# Oral examination: one, two or three layers

An oxide begins to grow on a flat crystal plane as a small disc with straight walls. It must cross an energy barrier before it can grow on its own. The curves come from a continuum model with assumed edge and face energies. The driving energy $\Delta\mu$ is the free energy released when one formula unit passes from the supply into the oxide.

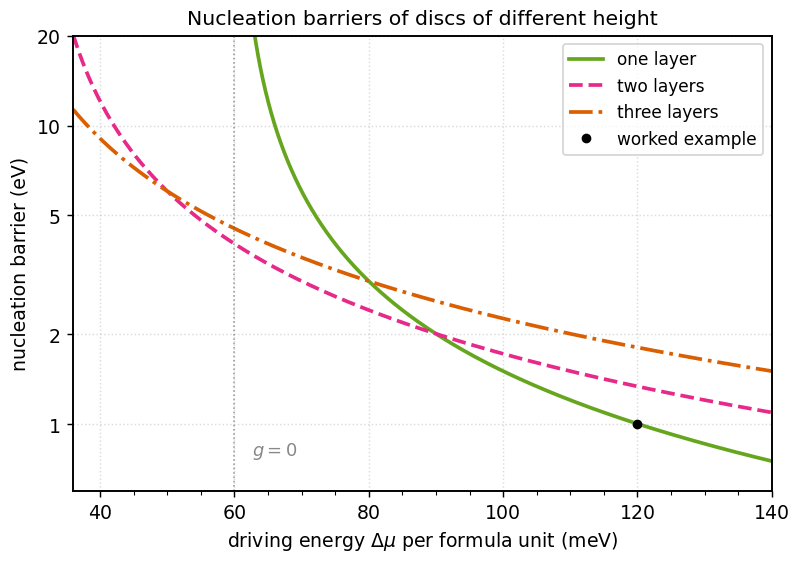

**Examiner:** Start at the right edge and lower the drive. Which disc has the easiest start?

**Student:** One layer, at first. It has the shortest wall, so the least edge to pay for. Then green crosses magenta, and two layers become easier. Further left green crosses orange, and there three layers take over.

**Examiner:** Follow the vertical grid line down from that second crossing.

**Student:** It meets magenta, at about 2.4 eV, while green and orange meet at 3 eV. So two layers still lead. Three layers have only overtaken one layer. Their turn comes where orange dips below magenta, at the leftmost crossing.

**Examiner:** Why does a weak drive favour height?

**Student:** The new faces cost the same whatever the height, but every layer adds to the gain. One layer breaks even at the dotted line, 60 meV. A disc of $k$ layers breaks even at $\Delta\mu_k = 60\ \text{meV}/k$, so at 30 meV for two layers and 20 meV for three.

**Examiner:** Both lie outside the frame. Can the crossings confirm them?

**Student:** The barrier goes as edge cost squared over net gain, which gives

$$G_k \propto \frac{k}{\Delta\mu-\Delta\mu_k}.$$

Setting $G_k=G_m$ for two different heights, I get

$$\Delta\mu = 60\ \text{meV}\left(\frac1k+\frac1m\right)=\Delta\mu_k+\Delta\mu_m .$$

Two curves cross at the sum of their break-even drives!

**Examiner:** Test it.

**Student:** Green and orange should cross at $60+20=80$ meV, and they do. The other two sums also land on their crossings.

**Examiner:** The edge energy has dropped out. What would happen if it doubled?

**Student:** All barriers would become four times as high. On this logarithmic axis the curves would move up together, and the crossings would keep their drives. The choice of height depends on the face cost, and the edge energy sets how high the barrier is.

**Examiner:** Last question. I add a curve for four layers. Does it become the lowest anywhere in this frame?

**Student:** It breaks even at 15 meV, so it crosses orange at $20+15=35$ meV. The frame ends just before that. Down to the left edge, three layers keep the lead over four.